Office hours: the WKB exponent of a trapezoidal capacitor barrier

Lecturer: We want the tunnelling exponent of a thin dielectric film under a voltage too small to pull the far edge of the barrier down to the electron's energy. First the conventions. The elementary charge is q > 0, so the electron carries −q. The film runs from x = 0, where the electron enters, to x = d, where it leaves. The field in the film has magnitude F and is uniform, which assumes no charge inside the film. It points so that the electron's potential energy falls along x. The film voltage is V = F d. The barrier height φ is measured at x = 0, upward from the energy E of the electron in question. The mass m is constant in the film, image forces are left out, and the electron can move classically on both sides of the film.

Student: Is V the voltage on the whole capacitor?

Lecturer: V is the drop across this one film. In a stack, the other layers take their own shares of the capacitor voltage.

PROBLEM 1. From barrier to exponent

Lecturer: Write down the barrier seen by the electron for qV < φ. Then find how its wave function decays, and express the transmission factor as an integral.

Solution

Student: The potential energy starts φ above E and falls by qF per unit length. So

U(x) − E = φ − qFx, for 0 ≤ x ≤ d.

At the exit this is φ − qV, which is positive. The barrier is a trapezoid, and the electron is in forbidden territory throughout the film.

Lecturer: Now put this into the Schrödinger equation, −(ħ²/2m)ψ″ + Uψ = Eψ. It becomes

ψ″ = κ²ψ, with κ(x) = √(2m(φ − qFx))/ħ.

Student: For constant κ the decaying solution is exp(−κx). Here κ depends on x, so I don't see why I may keep an exponential.

Lecturer: Test it. Try ψ = exp(−∫₀ˣ κ dx′). Then ψ′ = −κψ, and a second derivative gives

ψ″ = (κ² − κ′)ψ.

The trial function solves the equation up to the term κ′. It is acceptable where |κ′|/κ² is small compared with 1.

Student: And how large is that ratio for our barrier?

Lecturer: Differentiate κ² = 2m(φ − qFx)/ħ². This gives 2κκ′ = −2mqF/ħ², hence

|κ′|/κ² = mqF/(ħ²κ³).

The ratio is largest where κ is smallest, at the exit face. We shall evaluate it there at the end.

Student: Then the probability density falls across the film by |ψ(d)|²/|ψ(0)|² = exp(−2∫₀ᵈ κ dx).

Lecturer: We take that as the transmission factor:

T = exp(S), S = −2 ∫₀ᵈ κ(x) dx.

This convention sets the prefactor from wave matching at the two faces to one. S is negative, and it is the exponent we are after.

PROBLEM 2. The integral over the trapezoid

Lecturer: Evaluate S for qV < φ.

Solution

Student: I would substitute the local height h = φ − qFx. Then dh = −qF dx, and h runs from φ down to φ − qV. Reversing the limits absorbs the minus sign:

∫₀ᵈ √(φ − qFx) dx = (1/qF) ∫ √h dh, from h = φ − qV to h = φ,

= (2/(3qF)) [φ^(3/2) − (φ − qV)^(3/2)].

Lecturer: Multiply by −2√(2m)/ħ, and you have the result:

S = −(4√(2m)/(3ħqF)) [φ^(3/2) − (φ − qV)^(3/2)], for 0 < qV < φ.

Student: The second term enters S with a plus sign. Does it really make tunnelling easier?

Lecturer: Yes, compared with the first term alone. The first term is the integral over a full triangle, continued until the sloping edge meets E at x = φ/(qF). For qV < φ that point lies beyond the film. The second term removes the tip of the triangle between x = d and x = φ/(qF), where there is no film to cross.

PROBLEM 3. Zero field, and the range of the exponent

Student: I have an objection. The formula divides by F. At zero voltage it reads zero over zero, yet a film without a field is a plain rectangular barrier.

Lecturer: Then that is the next problem. Rewrite S so that the division disappears, recover the rectangle, and find how far the voltage can change S before qV reaches φ.

Solution

Lecturer: Define the rectangular exponent and the root of the relative exit height:

S₀ = −2d√(2mφ)/ħ, s = √((φ − qV)/φ).

Then qV = φ(1 − s²) and (φ − qV)^(3/2) = φ^(3/2) s³. Insert both, with F = V/d.

Student: I get

S = S₀ · 2(1 − s³)/(3(1 − s²)).

It is still zero over zero at s = 1.

Lecturer: Factor it. We have 1 − s³ = (1 − s)(1 + s + s²) and 1 − s² = (1 − s)(1 + s). The common factor cancels, and 1 + s + s² = s(1 + s) + 1, so

S = (2/3) S₀ [s + 1/(1 + s)].

Student: At V = 0, s = 1, and the bracket is 3/2. So S = S₀, the rectangle. At qV = φ, s = 0, the bracket is 1, and S = (2/3)S₀.

Lecturer: Check that nothing surprising happens in between.

Student: The derivative of the bracket with respect to s is 1 − 1/(1 + s)², which is positive for s > 0. Raising V lowers s, so the magnitude of S falls steadily, from |S₀| to two thirds of |S₀|.

Lecturer: There is a second consequence. At fixed V, s does not depend on d, while S₀ is proportional to d. So at fixed film voltage the exponent is proportional to the thickness.

PROBLEM 4. What happens at qV = φ

Lecturer: Find S for qV > φ, and show how it joins the trapezoidal result.

Solution

Student: Now the barrier edge meets E inside the film, at x = φ/(qF) < d. Beyond that point the electron is classically allowed, so the integral over the forbidden region stops there. The lower limit of h becomes zero:

S = −4√(2m) φ^(3/2)/(3ħqF), for qV ≥ φ.

Lecturer: This is the Fowler-Nordheim exponent. At given F, the thickness has dropped out, because the electron tunnels through a triangle that ends inside the film.

Student: So the leakage should jump at qV = φ, because the formula changes.

Lecturer: Test that for the exponent. Set v = qV/φ and keep d fixed. The two branches are

S/S₀ = (2/(3v)) [1 − (1 − v)^(3/2)], for 0 < v ≤ 1,

S/S₀ = 2/(3v), for v ≥ 1.

Student: Both give 2/3 at v = 1, so there is no jump. For the slopes, the first branch gives

−(2/(3v²)) [1 − (1 − v)^(3/2)] + √(1 − v)/v,

which is −2/3 at v = 1. The second gives −2/(3v²), also −2/3. There is no kink either.

Lecturer: So Fowler-Nordheim tunnelling begins at qV = φ as a change in the shape of the barrier, with value and slope of the exponent continuous.

What happens to the exponent if the Fowler-Nordheim formula is used below qV = φ? The plot shows S/S₀ against v at fixed d, φ and m, once for the two branches joined at v = 1 and once for 2/(3v) continued to lower voltages. The curves coincide from v = 1 upward and part smoothly below it, where the continued formula makes the magnitude of S increasingly too large as the voltage falls.

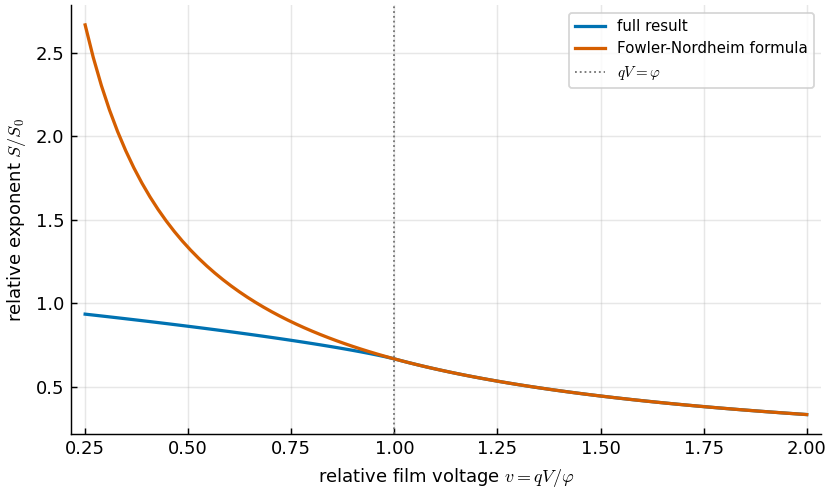

Student: But in Problem 1 you required mqF/(ħ²κ³) to be small. At qV = φ, κ vanishes at the exit, and that ratio diverges.

Lecturer: Correct. Near that point our trial function no longer solves the wave equation approximately. The integral that defines S stays finite, and the joining we proved is a statement about that integral.

Student: Is the threshold voltage at least the same for every electron?

Lecturer: No, because φ is counted from the electron's own energy. An electron that arrives with energy higher by δ < φ sees an entry height φ − δ. Its threshold is (φ − δ)/q, lower by δ/q.

PROBLEM 5. The shortcut with a mean height

Student: At small V, why bother with powers of 3/2? I would replace the trapezoid by a rectangle of mean height φ̄ = φ − qV/2.

Lecturer: Show whether that overestimates or underestimates the magnitude of S, and find the leading relative difference.

Solution

Lecturer: The shortcut gives S̄ = −2d√(2mφ̄)/ħ. The result of Problem 2 contains the mean of √h over the film; the shortcut contains the root of the mean of h. The square of a mean cannot exceed the mean of the squares. Apply this to √h: the mean of √h is at most √φ̄.

Student: So the shortcut makes the magnitude of S too large, and T too small. By how much?

Lecturer: Write h = φ̄ + y. Across the film, y is spread uniformly between −qV/2 and qV/2. Expand the root:

√h = √φ̄ [1 + y/(2φ̄) − y²/(8φ̄²) + …].

Student: The mean of y is zero, and the mean of y² is (qV)²/12. That leaves

S ≈ S̄ [1 − (qV)²/(96 φ̄²)].

Lecturer: The cubic term also averages to zero, so the next correction is of fourth order in qV/φ̄.

PROBLEM 6. An Al2O3 interlayer at low voltage

Lecturer: A cell capacitor contains an Al2O3 interlayer 0.5 nm thick, with 0.3 V across it. Model it with an assumed entry height φ = 2 eV and an assumed mass m = 0.4 mₑ, where mₑ is the free-electron mass. Find the exponent and the transmission factor. Then find what the Fowler-Nordheim formula would give if it were used here, and what an extra 0.1 nm of thickness does at the same film voltage.

Solution

Student: First the regime. With qV = 0.3 eV and φ = 2 eV, qV is below φ, and the exit height is 1.70 eV. The barrier is a trapezoid. The field is F = V/d = 0.600 V/nm.

Lecturer: Now the condition from Problem 1.

Student: At the exit, κ = 4.22 nm⁻¹, and mqF/(ħ²κ³) = 0.042. So inside the film the term we dropped is at most 4.2 percent of the term we kept.

Lecturer: That justifies the decaying function inside the film. It says nothing about the matching at the faces, whose prefactor we set to one. Go on to the exponent.

Student: The prefactor of the bracket is 4√(2m)/(3ħqF) = 7.20 eV^(−3/2). The two terms in the bracket are 2.83 and 2.22 eV^(3/2). So

S = −4.41, T = exp(S) = 0.0122.

Lecturer: Compare it with zero voltage.

Student: The rectangle gives S₀ = −4.58. The voltage therefore raises the transmission factor by a factor of 1.19. The mean-height shortcut gives −4.4071, against −4.4059 from the full formula.

Lecturer: And the Fowler-Nordheim formula?

Student: The field is 6 MV/cm. I was tempted to call that a high field and drop the second term.

Lecturer: See what the temptation costs.

Student: Without the second term the exponent would be −20.4, and the transmission factor would come out too small by a factor of 8.5 × 10⁶. The formula would charge the electron for a triangle of length φ/(qF) = 3.33 nm, although the film ends at 0.5 nm.

Lecturer: So the regime is decided by comparing qV with φ. For this model electron, Fowler-Nordheim tunnelling begins at a film voltage of 2 V. There the exponent is two thirds of S₀, which is −3.05.

Student: For the thicker film I use S ∝ d at fixed V. An extra 0.1 nm changes the exponent by −0.881, so it multiplies T by 0.414.

Lecturer: Good. Here the film voltage was held fixed. If the capacitor voltage is held fixed instead, the interlayer's share must be found again before S is computed.

Student: My last objection is that φ and m were assumed. How far can I trust the number?

Lecturer: As the result of this model. The formula tells you how it moves: S is proportional to √m, so half the assumed mass would give S = −3.12 and T = 0.0444. T is also a dimensionless factor. A leakage current density needs, in addition, the rate at which electrons arrive per unit area.

Student: And if the layers next to the interlayer are forbidden to the electron as well?

Lecturer: Then the integral of κ extends over them too. It splits at the layer boundaries, so their exponents add to S, each computed with its own height, mass and field. For the interlayer itself, the contribution remains

S = −(4√(2m)/(3ħqF)) [φ^(3/2) − (φ − qV)^(3/2)] = −4.41.